# Transmission through the Eckart barrier: notes in the margin

**1. What is given, and what is asked.** A particle of mass $m$ obeys the nonrelativistic stationary Schrödinger equation on the whole line,

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+V\psi=E\psi,\qquad V(x)=\frac{Ay}{1+y}+\frac{By}{(1+y)^2},\qquad y=e^{x/a}.\tag{1}$$

The constants $A$ and $B$ are real energies, and $a>0$ is a length. The potential tends to $0$ on the far left and to $A$ on the far right. We take $E>\max(0,A)$, so that both wave numbers

$$k_1=\frac{\sqrt{2mE}}{\hbar},\qquad k_2=\frac{\sqrt{2m(E-A)}}{\hbar}$$

are real and positive. The time factor is $e^{-iEt/\hbar}$, so $e^{ikx}$ with $k>0$ moves to the right. The particle arrives from the left, and no wave arrives from the right. The transmission probability $T$ and the reflection probability $R$ are the magnitudes of the transmitted and reflected probability currents divided by the incident current.

**2. Neither $A$ nor $B$ is the height of the barrier.** The variable $u=y/(1+y)$ rises monotonically from $0$ to $1$ along the line, and in it the potential is the quadratic $V=Au+Bu(1-u)$. Its slope $A+B(1-2u)$ changes sign inside the interval if $|B|>|A|$. For $B>|A|$ there is a maximum at $u_*=(A+B)/2B$, with heights above the left and right plateaus

$$V_1=\frac{(B+A)^2}{4B},\qquad V_2=V_1-A=\frac{(B-A)^2}{4B}.$$

Adding the square roots inverts these relations:

$$A=V_1-V_2,\qquad B=\left(\sqrt{V_1}+\sqrt{V_2}\right)^2.\tag{2}$$

At the top $dV/du=0$, so $d^2V/dx^2=-2B\,(du/dx)^2$ there. Since $du/dx=u(1-u)/a$ and $u_*(1-u_*)=\sqrt{V_1V_2}/B$, writing this curvature as $-m\omega_b^2$ defines the barrier frequency

$$\omega_b=\frac1a\sqrt{\frac{2V_1V_2}{mB}}.\tag{3}$$

Notes 3 to 8 do not use the condition $B>|A|$; they cover monotonic steps and wells too.

**3. Where the change of variable comes from.** Introduce the dimensionless quantities

$$s=\frac xa,\qquad p=k_1a,\qquad q=k_2a,\qquad b=\frac{2mBa^2}{\hbar^2},$$

for which $2mAa^2/\hbar^2=p^2-q^2$. The boundary condition is imposed on the far right, so we choose a variable that vanishes there and permits a power series about that end:

$$z=1-u=\frac1{1+e^s},\qquad \frac{dz}{ds}=-z(1-z).$$

Both the potential and $dz/ds$ are polynomials in $z$. Multiplying (1) by $-2ma^2/\hbar^2$ gives

$$\frac{d^2\psi}{ds^2}+Q\psi=0,\qquad Q=p^2z+q^2(1-z)-b\,z(1-z).\tag{4}$$

The far right is $z=0$, where $Q=q^2$. The far left is $z=1$, where $Q=p^2$.

**4. Why two powers are split off.** For $s\to+\infty$ we have $z\sim e^{-s}$, and for $s\to-\infty$ we have $1-z\sim e^{s}$. With real logarithms of $z$ and $1-z$, the function

$$w=z^{-iq}(1-z)^{ip}$$

therefore behaves as $e^{iqs}$ on the right and as $e^{ips}$ on the left. It carries a right-moving plane wave at each end. Put $\psi=wF(z)$.

From $d\ln z/ds=-(1-z)$ and $d\ln(1-z)/ds=z$, the logarithmic derivative of $w$ is

$$g=\frac1w\frac{dw}{ds}=i\,[\,pz+q(1-z)\,].$$

Its derivative and its square are

$$\frac{dg}{ds}=-i(p-q)\,z(1-z),\qquad g^2=-p^2z-q^2(1-z)+(p-q)^2z(1-z).$$

Equation (4) becomes

$$\frac{d^2F}{ds^2}+2g\frac{dF}{ds}+\left(\frac{dg}{ds}+g^2+Q\right)F=0.$$

The terms $p^2z$ and $q^2(1-z)$ cancel between $g^2$ and $Q$, which leaves the bracket equal to $z(1-z)\,[(p-q)^2-i(p-q)-b]$. With primes for derivatives in $z$, the chain rule gives

$$\frac{dF}{ds}=-z(1-z)F',\qquad \frac{d^2F}{ds^2}=z(1-z)\left[z(1-z)F''+(1-2z)F'\right].$$

Every term now contains the factor $z(1-z)$. Dividing it out,

$$z(1-z)F''+\left[1-2iq-\bigl(2+2i(p-q)\bigr)z\right]F'-\left[b+i(p-q)-(p-q)^2\right]F=0.$$

**5. Where the $-1$ under the square root is born.** The last equation is Gauss's hypergeometric equation,

$$z(1-z)F''+[\nu-(\lambda+\mu+1)z]F'-\lambda\mu F=0,$$

with $\nu=1-2iq$, $\lambda+\mu=1+2i(p-q)$ and $\lambda\mu=b+i(p-q)-(p-q)^2$. The condition on the sum is met by

$$\lambda=\tfrac12+i(p-q)+i\delta,\qquad \mu=\tfrac12+i(p-q)-i\delta.$$

Their product is $\tfrac14+i(p-q)-(p-q)^2+\delta^2$. The condition on the product then requires $\delta^2=b-\tfrac14$, or

$$2\delta=\sqrt{\frac{8mBa^2}{\hbar^2}-1}.\tag{5}$$

The $-1$ thus comes from the square of the $\tfrac12$ in $\lambda$ and $\mu$. The number $\delta$ is real for $b\ge\tfrac14$ and imaginary for $b<\tfrac14$. The choice of root is immaterial, because reversing the sign of $\delta$ interchanges $\lambda$ and $\mu$, which enter the equation symmetrically.

**6. Which solution, and what it contains on the left.** Since $q>0$, $\nu$ is not an integer, and there are two independent solutions about $z=0$. One is the series ${}_2F_1(\lambda,\mu;\nu;z)$, which tends to $1$. The other is $z^{1-\nu}=z^{2iq}$ times a series that tends to $1$. Multiplied by $w$, the second behaves as $z^{iq}\sim e^{-iqs}$, a wave arriving from the right, and note 1 excludes it. Hence, with the transmitted amplitude set to $1$,

$$\psi=z^{-iq}(1-z)^{ip}\,{}_2F_1(\lambda,\mu;\nu;z),\qquad \psi\sim e^{ik_2x}\quad(x\to+\infty).\tag{6}$$

To reach the other end we use Gauss's connection formula, which holds for $0<z<1$ when $\nu-\lambda-\mu$ is not an integer:

$$\begin{aligned}{}_2F_1(\lambda,\mu;\nu;z)={}&\frac{\Gamma(\nu)\Gamma(\nu-\lambda-\mu)}{\Gamma(\nu-\lambda)\Gamma(\nu-\mu)}\,{}_2F_1(\lambda,\mu;\lambda+\mu-\nu+1;1-z)\\&+(1-z)^{\nu-\lambda-\mu}\,\frac{\Gamma(\nu)\Gamma(\lambda+\mu-\nu)}{\Gamma(\lambda)\Gamma(\mu)}\,{}_2F_1(\nu-\lambda,\nu-\mu;\nu-\lambda-\mu+1;1-z).\end{aligned}$$

Here $\nu-\lambda-\mu=-2ip$ with $p>0$, so the condition is met. As $z\to1$ both series on the right tend to $1$. In the first term $w$ supplies $e^{ips}$. In the second, the extra factor $(1-z)^{-2ip}$ turns it into $e^{-ips}$. Therefore

$$\psi\sim C_{\rm in}e^{ik_1x}+C_{\rm ref}\,e^{-ik_1x}\qquad(x\to-\infty).$$

The arguments $\nu-\lambda$ and $\nu-\mu$ equal $\tfrac12-i(p+q)\mp i\delta$. Both coefficients can thus be written with one function of a real variable $\sigma$,

$$G(\sigma)=\frac1{\Gamma(\frac12+i\sigma+i\delta)\,\Gamma(\frac12+i\sigma-i\delta)},$$

as

$$C_{\rm in}=\Gamma(1-2iq)\,\Gamma(-2ip)\,G(-p-q),\qquad C_{\rm ref}=\Gamma(1-2iq)\,\Gamma(2ip)\,G(p-q).\tag{7}$$

**7. Taking moduli without assuming that $\delta$ is real.** Euler's reflection formula $\Gamma(\zeta)\Gamma(1-\zeta)=\pi/\sin\pi\zeta$, together with $\Gamma(1+\zeta)=\zeta\Gamma(\zeta)$ and $\Gamma(\zeta)^*=\Gamma(\zeta^*)$, gives

$$|\Gamma(1-2iq)|^2=\frac{2\pi q}{\sinh2\pi q},\qquad |\Gamma(\pm2ip)|^2=\frac{\pi}{2p\sinh2\pi p},$$

and, for complex $\zeta$,

$$\frac1{\Gamma(\frac12+i\zeta)\,\Gamma(\frac12-i\zeta)}=\frac{\cosh\pi\zeta}{\pi}.$$

Whether $\delta$ is real or imaginary, complex conjugation maps the pair $\{i\delta,-i\delta\}$ onto itself. Hence $G(\sigma)^*=G(-\sigma)$ in both cases. The four gamma functions in $G(\sigma)G(-\sigma)$ form two pairs of the last kind, with $\zeta=\sigma+\delta$ and $\zeta=\sigma-\delta$:

$$|G(\sigma)|^2=\frac{\cosh\pi(\sigma+\delta)\,\cosh\pi(\sigma-\delta)}{\pi^2}=\frac{\cosh2\pi\sigma+\cosh2\pi\delta}{2\pi^2}.$$

Inserting these moduli in (7),

$$|C_{\rm in}|^2=\frac qp\,\frac{\cosh2\pi(p+q)+\cosh2\pi\delta}{2\sinh2\pi p\,\sinh2\pi q},\qquad |C_{\rm ref}|^2=\frac qp\,\frac{\cosh2\pi(p-q)+\cosh2\pi\delta}{2\sinh2\pi p\,\sinh2\pi q}.$$

**8. Why no factor $k_2/k_1$ survives.** The current is $j=(\hbar/m)\,\mathrm{Im}(\psi^*\,d\psi/dx)$. On the right it equals $\hbar k_2/m$. On the left the cross terms between the two waves add up to a real quantity and drop out, which leaves $(\hbar k_1/m)(|C_{\rm in}|^2-|C_{\rm ref}|^2)$. Thus

$$T=\frac{k_2}{k_1}\frac1{|C_{\rm in}|^2},\qquad R=\frac{|C_{\rm ref}|^2}{|C_{\rm in}|^2}.$$

The velocity ratio $k_2/k_1=q/p$ cancels the factor $q/p$ in $|C_{\rm in}|^2$. With $2\sinh2\pi p\,\sinh2\pi q=\cosh2\pi(p+q)-\cosh2\pi(p-q)$ and (5), the result is

$$\boxed{T=\frac{\cosh2\pi a(k_1+k_2)-\cosh2\pi a(k_1-k_2)}{\cosh2\pi a(k_1+k_2)+\cosh\left(\pi\sqrt{8mBa^2/\hbar^2-1}\right)}}\tag{8}$$

and

$$R=\frac{\cosh2\pi a(k_1-k_2)+\cosh2\pi\delta}{\cosh2\pi a(k_1+k_2)+\cosh2\pi\delta}.\tag{9}$$

For $8mBa^2/\hbar^2<1$, read $\cosh2\pi\delta=\cos\left(\pi\sqrt{1-8mBa^2/\hbar^2}\right)$. The premises used are those of note 1: equation (1) with real $A$ and $B$, $a>0$, and $E>\max(0,A)$.

The numerators of (8) and (9) add up to their common denominator, so $T+R=1$, although current conservation was not used in deriving them. Since $\cosh2\pi\delta\ge-1$, the denominator is positive and $R\ge0$, whence $0<T\le1$. Reversing $x$ exchanges $z$ with $1-z$, which in (4) exchanges $p$ with $q$. Formula (8) is unchanged by that exchange, so a particle of the same total energy coming from the right has the same $T$.

**9. The case $A=0$: the factor $4$ and the factor $2$.** Because $y/(1+y)^2=1/[4\cosh^2(x/2a)]$, the potential is

$$V=\frac B4\,\mathrm{sech}^2\frac{x}{2a}.$$

Its central value is $B/4$, and the length in its argument is $2a$. Put $k_1=k_2=k$ in (8) and use $\cosh2\xi=1+2\sinh^2\xi=2\cosh^2\xi-1$:

$$T=\frac{\sinh^22\pi ka}{\sinh^22\pi ka+\cosh^2\pi\delta}.\tag{10}$$

For a well with $b=-n(n+1)$, where $n$ is a positive integer, $\delta=i(n+\tfrac12)$ and $\cosh\pi\delta=0$. Such a well has $T=1$ at every positive energy.

**10. The case $B=0$: the sign that changes.** Now $V=\tfrac A2[1+\tanh(x/2a)]$ is a smooth step. Equation (5) gives $2\delta=i$, so $\cosh2\pi\delta=\cos\pi=-1$. Equation (9) becomes

$$R=\frac{\cosh2\pi a(k_1-k_2)-1}{\cosh2\pi a(k_1+k_2)-1}=\frac{\sinh^2\pi a(k_1-k_2)}{\sinh^2\pi a(k_1+k_2)}.\tag{11}$$

As $a\to0$ at fixed wave numbers this tends to $(k_1-k_2)^2/(k_1+k_2)^2$, the reflection probability of a sharp step. As $a\to\infty$ with $A\ne0$, each hyperbolic sine approaches half an exponential in magnitude, and $R\sim\exp[-4\pi a\min(k_1,k_2)]$.

**11. Where the tunnelling exponent is hidden.** Take a barrier with $B>|A|$ and $b>\tfrac14$. Removing a factor $\tfrac12e^{2\pi(p+q)}$ from the numerator and the denominator of (8) leaves two products:

$$T=\frac{\Phi}{1+e^{2\pi(\delta-p-q)}},\qquad \Phi=\frac{(1-e^{-4\pi p})(1-e^{-4\pi q})}{1+e^{-2\pi(\delta+p+q)}}.$$

Each of the three factors in $\Phi$ is below $1$ and at least $1$ minus its exponential. It follows that

$$0<1-\Phi<e^{-4\pi p}+e^{-4\pi q}+e^{-2\pi(\delta+p+q)}.\tag{12}$$

For $E<V_1$ the quadratic $Q$ has two zeros $z_1<z_2$ between $0$ and $1$, the classical turning points, and $Q=b(z-z_1)(z-z_2)$. Its end values give $bz_1z_2=q^2$ and $b(1-z_1)(1-z_2)=p^2$. The action between the turning points, in units of $\hbar$, is

$$W=\frac1\hbar\int\sqrt{2m(V-E)}\,dx=\sqrt b\int_{z_1}^{z_2}\sqrt{(z-z_1)(z_2-z)}\left(\frac1z+\frac1{1-z}\right)dz.$$

In the first part substitute $z=c+r\cos\varphi$, with $c=(z_1+z_2)/2$ and $r=(z_2-z_1)/2$:

$$\int_0^\pi\frac{r^2\sin^2\varphi\,d\varphi}{c+r\cos\varphi}=\int_0^\pi\left(c-r\cos\varphi-\frac{c^2-r^2}{c+r\cos\varphi}\right)d\varphi=\pi\left(c-\sqrt{z_1z_2}\right).$$

The second part follows on replacing $z$ by $1-z$ and equals $\pi\left[1-c-\sqrt{(1-z_1)(1-z_2)}\right]$. Their sum gives

$$W=\pi\left(\sqrt b-p-q\right).\tag{13}$$

Let (13) also define $W$ above the top, where it is negative. Then (8) reads

$$T=\frac{\Phi}{1+e^{2W-\eta}},\qquad \eta=2\pi\left(\sqrt b-\delta\right)=\frac{\pi}{2(\sqrt b+\delta)}.\tag{14}$$

**12. What the top of the barrier determines.** At $E=V_1$, equation (2) gives $p+q=\sqrt b$, so $W=0$ and $T=\Phi/(1+e^{-\eta})$. The slope there follows from (2) and (3):

$$\frac{d(p+q)}{dE}=\frac{a\sqrt{2m}}{2\hbar}\left(\frac1{\sqrt{V_1}}+\frac1{\sqrt{V_2}}\right)=\frac1{\hbar\omega_b}.$$

Replacing $W$ by its tangent at the top, $\Phi$ by $1$ and $\eta$ by $0$ defines the parabolic form, in which the potential enters through its height and curvature:

$$T_{\rm par}=\frac1{1+\exp[2\pi(V_1-E)/\hbar\omega_b]}.\tag{15}$$

The sum $p+q$ is a concave function of $E$, so $W$ is convex and lies above its tangent. Below the top, the exponent in (15) is therefore smaller than $2W$.

**13. Illustration: H hopping between hollow sites on Ni(100).** We model one hop as a single passage over the barrier (1). The coordinate $x$ runs along the line joining two neighbouring hollow sites, which are represented by the two plateaus. The substrate is held rigid, transverse motion is left out, and the atom exchanges no energy during the passage. Its mass is 1.008 amu.

We assume a height $V_1$ of 0.15 eV and a length $a$ of 0.03 nm. All numbers that follow belong to this model and are not properties of the real nickel surface.

For equivalent sites $A=0$, and (2) gives $B$ = 0.600 eV. Then $b$ = 26.0, $\delta$ = 5.08, $\eta$ = 0.154 and $\hbar\omega_b$ = 58.8 meV. To show the effect of $A$, the last column of the table raises the final site by an assumed 0.03 eV at the same $V_1$ and $a$. This makes $B$ = 0.538 eV and $\delta$ = 4.81.

| $E$ (eV) | $T$ from (10), equivalent sites | $T_{\rm par}$ from (15), equivalent sites | $T$ from (8), final site raised |
|---|---|---|---|
| 0.05 | 1.52 × 10⁻⁶ | 2.28 × 10⁻⁵ | 2.77 × 10⁻⁷ |
| 0.10 | 0.00324 | 0.00475 | 0.00209 |
| 0.15 | 0.538 | 0.500 | 0.541 |
| 0.20 | 0.994 | 0.995 | 0.995 |

At the two energies below the top, raising the final site lowers the transmission. For equivalent sites at the lowest energy, (12) bounds $1-\Phi$ by 1.8 × 10⁻⁸. There $2W$ = 13.6, while the exponent in (15) is 10.7, and the parabolic form exceeds $T$ by a factor of 15.0. The third row is the top of the barrier, where the positive $\eta$ lifts $T$ above $\tfrac12$.

The energy $E$ varies continuously in the figure, which shows the three transmission probabilities of the table on a logarithmic scale, at fixed $V_1$ = 0.15 eV and $a$ = 0.03 nm. The parabolic form follows the exact result for equivalent sites near the top, but at lower energies it becomes a straight line, while the exact curve bends down and falls ever further below it. Raising the final site by 0.03 eV changes little near the top and lowers $T$ increasingly as the energy falls.

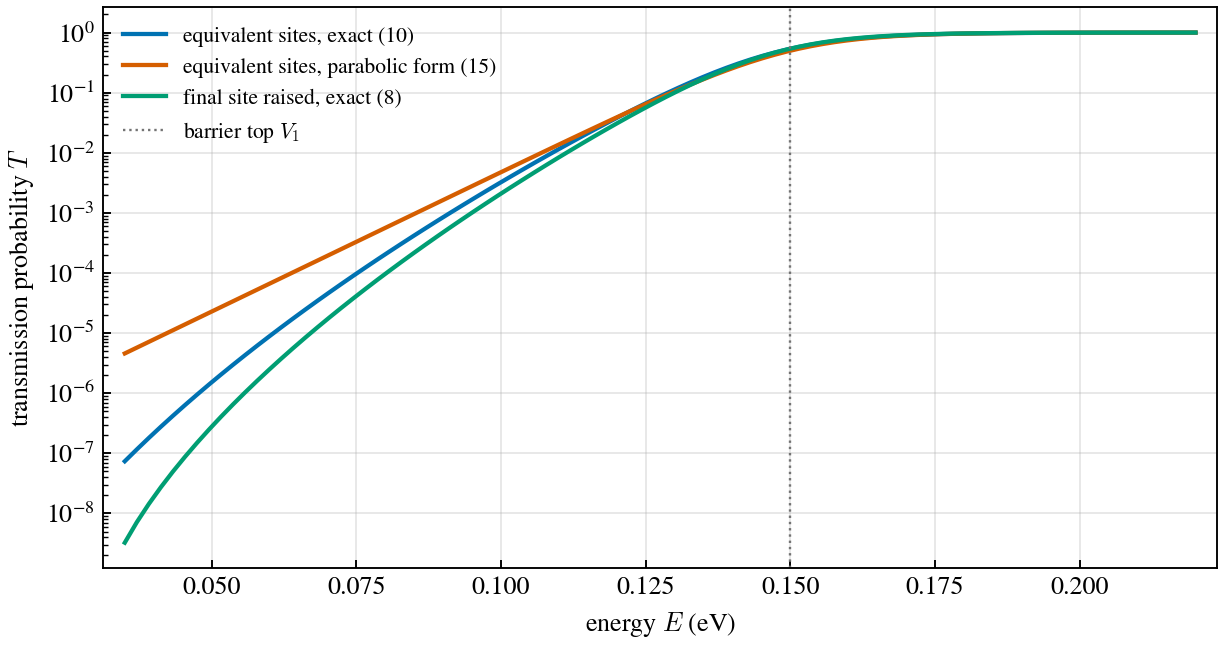

Now keep $A=0$ and let the incident momenta $P=\hbar k_1$ have a Maxwell distribution at temperature $\Theta$. The incident flux in $dP$ is proportional to $(P/m)\,e^{-E/k_B\Theta}dP=e^{-E/k_B\Theta}dE$. A classical particle crosses if $E>V_1$, which gives the integral $k_B\Theta\,e^{-V_1/k_B\Theta}$. The ratio of the quantum to the classical transmitted flux is

$$\kappa=\frac1{k_B\Theta}\int_0^\infty T(E)\,e^{(V_1-E)/k_B\Theta}\,dE.$$

Numerical integration with (10) gives $\kappa$ = 1.28 at 300 K, 2.61 at 150 K and 122 at 75 K.

To locate the energies that carry this flux, note that for $A=0$ equations (3) and (13) give $2W=(4\pi V_1/\hbar\omega_b)\left(1-\sqrt{E/V_1}\right)$. Where $\Phi$ is close to $1$ and $e^{2W-\eta}\gg1$, equation (14) makes the integrand proportional to $\exp(-2W-E/k_B\Theta)$. Setting the derivative of this exponent to zero places the maximum at

$$E_*=V_1\left(\frac{\Theta}{\Theta_c}\right)^2,\qquad \Theta_c=\frac{\hbar\omega_b}{2\pi k_B},$$

which lies below the top for $\Theta<\Theta_c$. In the model $\Theta_c$ = 109 K. At 75 K the transmitted flux peaks at $E_*$ = 0.0716 eV, a fraction 0.48 of the barrier height.